# Frozen primary-particle size of fumed silica

Silicon tetrachloride burns in a hydrogen-oxygen flame by the overall reaction

$$\mathrm{SiCl_4 + 2H_2 + O_2 \rightarrow SiO_2 + 4HCl}.$$

The silica forms aggregates of small touching spheres, the primary particles. While the silica is hot it flows, surface tension fuses neighbouring spheres, and the primary diameter grows. Cooling raises the viscosity and stops the growth. This guide finds the diameter that remains. At each **Predict** prompt, cover the lines below it and answer first.

## Conventions and result

An aggregate has fixed volume $V$ and surface area $a$. Its primary diameter is defined by

$$d=6\frac{V}{a}.$$

For $N$ equal spheres in point contact, $V=N\pi d^3/6$ and $a=N\pi d^2$, so $d$ is then the sphere diameter. The surface tension $\gamma$ is constant. The viscosity is

$$\eta(T)=\eta_0\exp\!\left[\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right],\qquad \eta_0=\eta(T_0),$$

with $E$ a constant molar activation energy and $R$ the gas constant. Cooling starts at $t=0$ with diameter $d_0$ and runs at a constant rate $q>0$, so $T=T_0-qt$. The reaction is complete by then, and the particles have the temperature of the gas.

For an aggregate of many primary particles and $E\gg RT_0$, the result is

$$\boxed{\,d_\mathrm{f}\simeq d_0+\frac{\gamma R T_0^2}{qE\,\eta_0}\,}$$

Two groups shorten the algebra:

$$x=\frac{E}{RT_0},\qquad t_\mathrm{f}=\frac{RT_0^2}{qE}=\frac{T_0}{qx}.$$

The added diameter is then $\gamma t_\mathrm{f}/\eta_0$: the initial growth rate times a freezing time.

## Route 1: relaxation of surface area

### Step 1. From area to diameter

Let the area relax towards that of a single sphere of the same volume, $a_\mathrm{s}$:

$$\frac{da}{dt}=-\frac{a-a_\mathrm{s}}{\tau},\qquad \tau=\frac{\eta d}{\gamma}.$$

The second relation is the sintering time assumed in this route.

**Predict:** how does $a_\mathrm{s}/a$ depend on the number $N$ of primary particles?

The fully fused sphere has diameter $D=N^{1/3}d$ and area $\pi D^2$. Hence

$$\frac{a_\mathrm{s}}{a}=\frac{\pi N^{2/3}d^2}{N\pi d^2}=N^{-1/3}=\frac dD.$$

Differentiating the definition of $d$ at fixed $V$ gives

$$\frac{d(d)}{dt}=-6\frac{V}{a^2}\frac{da}{dt}=\frac d\tau\left(1-\frac{a_\mathrm{s}}a\right)=\frac\gamma\eta\left(1-\frac dD\right).$$

For a large aggregate, $d\ll D$, and

$$\frac{d(d)}{dt}=\frac\gamma\eta.$$

The diameter has cancelled: a larger sphere has a proportionally longer sintering time, so the growth rate in length per time does not depend on $d$.

### Step 2. Let the aggregate cool

**Predict:** at constant temperature $d$ grows linearly without limit in this law. What must the integral of $1/\eta$ over time do for the size to freeze?

It must converge. With $T=T_0-qt$, the exponent in the viscosity is

$$\frac ER\left(\frac1{T_0-qt}-\frac1{T_0}\right)=\frac{Eqt}{RT_0(T_0-qt)}.$$

Set $s=t/t_\mathrm{f}$. Then $qt/T_0=s/x$, and the exponent becomes $s/(1-s/x)$. Carrying the cooling law formally to zero temperature, where $s=x$, gives

$$\Delta d=\frac{\gamma t_\mathrm{f}}{\eta_0}F(x),\qquad F(x)=\int_0^x\exp\!\left(-\frac{s}{1-s/x}\right)ds.$$

**Predict:** what is $F$ when $x$ is very large?

At fixed $s$ the integrand tends to $e^{-s}$, and for every $x$ it is at most $e^{-s}$. By dominated convergence,

$$F(x)\to\int_0^\infty e^{-s}\,ds=1.$$

Therefore $\Delta d\simeq\gamma t_\mathrm{f}/\eta_0=\gamma RT_0^2/(qE\eta_0)$, which is the boxed result.

The bound $e^{-s}$ also shows the freezing. After a time $mt_\mathrm{f}$, with $m<x$, the growth still to come is at most

$$\frac{\gamma t_\mathrm{f}}{\eta_0}\int_m^\infty e^{-s}\,ds=\frac{\gamma t_\mathrm{f}}{\eta_0}e^{-m}.$$

## Route 2: energy balance and fluidity

This route starts from the flow inside the silica and postulates no relaxation law or sintering time.

### Step 1. Balance the powers

A shrinking surface releases energy at the rate

$$-\gamma\frac{da}{dt}=-\gamma\frac{d}{dt}\left(6\frac{V}{d}\right)=\frac{6\gamma V}{d^2}\dot d,\qquad \dot d=\frac{d(d)}{dt}.$$

**Predict:** where does this energy go if inertia is dropped and the surrounding gas exerts a uniform pressure?

The pressure does no net work at constant volume, so the energy is dissipated by viscosity. An incompressible Newtonian liquid with principal strain rates $e_1,e_2,e_3$ dissipates $2\eta(e_1^2+e_2^2+e_3^2)$ per unit volume. Write the volume average of the mean square rate as

$$\left\langle\frac{e_1^2+e_2^2+e_3^2}{3}\right\rangle=m_\mathrm{s}\left(\frac{\dot d}{d}\right)^2,$$

where the number $m_\mathrm{s}$ depends on the shape. The balance is

$$\frac{6\gamma V}{d^2}\dot d=6\eta m_\mathrm{s}V\frac{\dot d^2}{d^2}\quad\Longrightarrow\quad\dot d=\frac{\gamma}{m_\mathrm{s}\eta}.$$

Now close the model: the root-mean-square principal strain rate equals the relative growth rate $\dot d/d$. This means $m_\mathrm{s}=1$ and gives $\dot d=\gamma/\eta$.

**Predict:** does a long rod have a larger or smaller $m_\mathrm{s}$ than a wide plate?

- **Long rod of diameter $w$, end faces neglected.** Here $d=3w/2$. Constant volume requires strain rates $\dot w/w$, $\dot w/w$ and $-2\dot w/w$. Thus $m_\mathrm{s}=(1+1+4)/3=2$, and $\dot d=\gamma/(2\eta)$.
- **Wide plate of thickness $h$, edges neglected, contracting equally in both in-plane directions.** Here $h=d/3$. The strain rates are $\dot h/h$, $-\tfrac12\dot h/h$ and $-\tfrac12\dot h/h$. Thus $m_\mathrm{s}=(1+\tfrac14+\tfrac14)/3=\tfrac12$, and $\dot d=2\gamma/\eta$.

The closure $m_\mathrm{s}=1$ lies between these two shapes. It fixes the same numerical factor as the choice $\tau=\eta d/\gamma$ in Route 1.

### Step 2. Use fluidity as the clock

Define the fluidity $\varphi=1/\eta$, with $\varphi_0=1/\eta_0$. The viscosity law and $dT/dt=-q$ give

$$\frac{d\varphi}{dt}=-\frac{qE}{RT^2}\varphi.$$

**Predict:** can time be eliminated from $\dot d=\gamma\varphi$?

Yes. Solving the last equation for $\varphi$ and inserting it gives

$$\dot d=-\frac{\gamma RT^2}{qE}\frac{d\varphi}{dt},\qquad \Delta d=\frac{\gamma R}{qE}\int_0^{\varphi_0}T^2\,d\varphi.$$

Putting $T=T_0$ under the integral yields $\gamma RT_0^2\varphi_0/(qE)$, again the boxed result. Since $T\le T_0$ throughout cooling, this value is an upper bound.

A lower bound follows from $\varphi=\varphi_0e^{-y}$. The viscosity law then gives $T=T_0/(1+y/x)$, so

$$\Delta d=\frac{\gamma RT_0^2}{qE\eta_0}\int_0^\infty\frac{e^{-y}}{(1+y/x)^2}\,dy.$$

For $z>0$, convexity gives $(1+z)^{-2}>1-2z$. Together with $\int_0^\infty ye^{-y}dy=1$, this yields

$$1-\frac{2RT_0}{E}<\frac{\Delta d}{\gamma RT_0^2/(qE\eta_0)}<1.$$

The two bounds meet as $RT_0/E\to0$. The substitution $y=s/(1-s/x)$ turns this integral into the $F(x)$ of Route 1.

## A model flame

The flame is cooled from 2100 K. The other inputs are assumed parameters of a model silica aggregate, so the sizes below belong to the model.

| Assumed parameter | Value |
|---|---|
| Surface tension $\gamma$ | 0.3 N/m |
| Viscosity $\eta_0$ at the start of cooling | 4 × 10⁵ Pa s |
| Activation energy $E$ | 500 kJ/mol |
| Cooling rate $q$ | 10⁴ K/s |
| Diameter $d_0$ at the start of cooling | 8 nm |
| Primary particles per aggregate at the start | 27000 |

**Predict:** which two numbers do you need before the added diameter can be found?

They are the initial growth rate and the freezing time:

- $\gamma/\eta_0$ is 750 nm/s.
- $t_\mathrm{f}$ is 7.33 ms, during which the gas cools by 73.3 K.

Their product adds 5.50 nm, so the frozen diameter is 13.5 nm. After five freezing times the temperature is 1733 K, and the growth still to come is at most 0.037 nm.

The model also measures its own approximations:

1. **Temperature dependence.** The full integral has $F=$ 0.937 and adds 5.15 nm. The boxed increment exceeds it by 6.8%.
2. **Finite aggregate.** Keeping the factor $1-d/D$ from Route 1 gives
$$d_\mathrm{f}=D-(D-d_0)\exp\!\left(-\frac{1}{D}\int\frac{\gamma}{\eta}\,dt\right).$$
Here $D$ is 240 nm. With the full cooling integral, the frozen diameter becomes 12.9 nm.
3. **Shape of the flow.** With the rod and plate values of $m_\mathrm{s}$, the boxed increment would be 2.75 nm and 11.0 nm.

**Predict:** if $q$ doubles while $d_0$ stays fixed, does the frozen diameter halve?

No. The added part halves, and the diameter becomes 10.8 nm. To limit the added part to 2 nm, solve the boxed formula for the rate:

$$q=\frac{\gamma RT_0^2}{E\eta_0\,\Delta d}.$$

The required cooling rate is 2.75 × 10⁴ K/s.

How does the frozen diameter depend on the cooling rate? The plot compares the boxed result with the full cooling integral for the finite aggregate, with $T_0$ = 2100 K and all parameters in the table except $q$ held fixed. Faster cooling brings both curves down towards $d_0$ = 8 nm, not towards zero, while at slow cooling the boxed result lies increasingly above the full one.

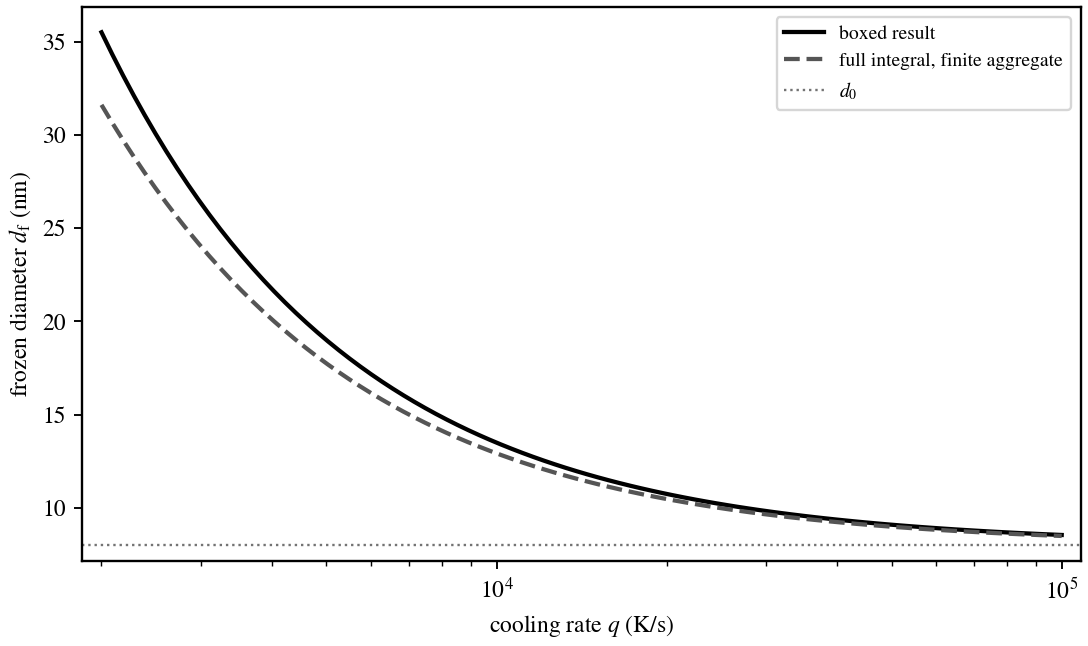

## What each route assumes

**Both routes** assume constant aggregate volume, constant $\gamma$, an Arrhenius viscosity with constant $E$, particles at the gas temperature, and linear cooling. The boxed increment is the leading term for $RT_0/E\ll1$.

**Route 1** assumes that the excess area relaxes at the rate $1/\tau$ with $\tau=\eta d/\gamma$. It also needs $N^{-1/3}\ll1$ throughout cooling, so that the area of the fully fused sphere can be dropped.

**Route 2** assumes incompressible Newtonian flow without inertia, a gas that exerts a uniform pressure, and a root-mean-square principal strain rate equal to $\dot d/d$. Applying this closure throughout cooling restricts the route to an aggregate that stays far from a single sphere, where growth must stop.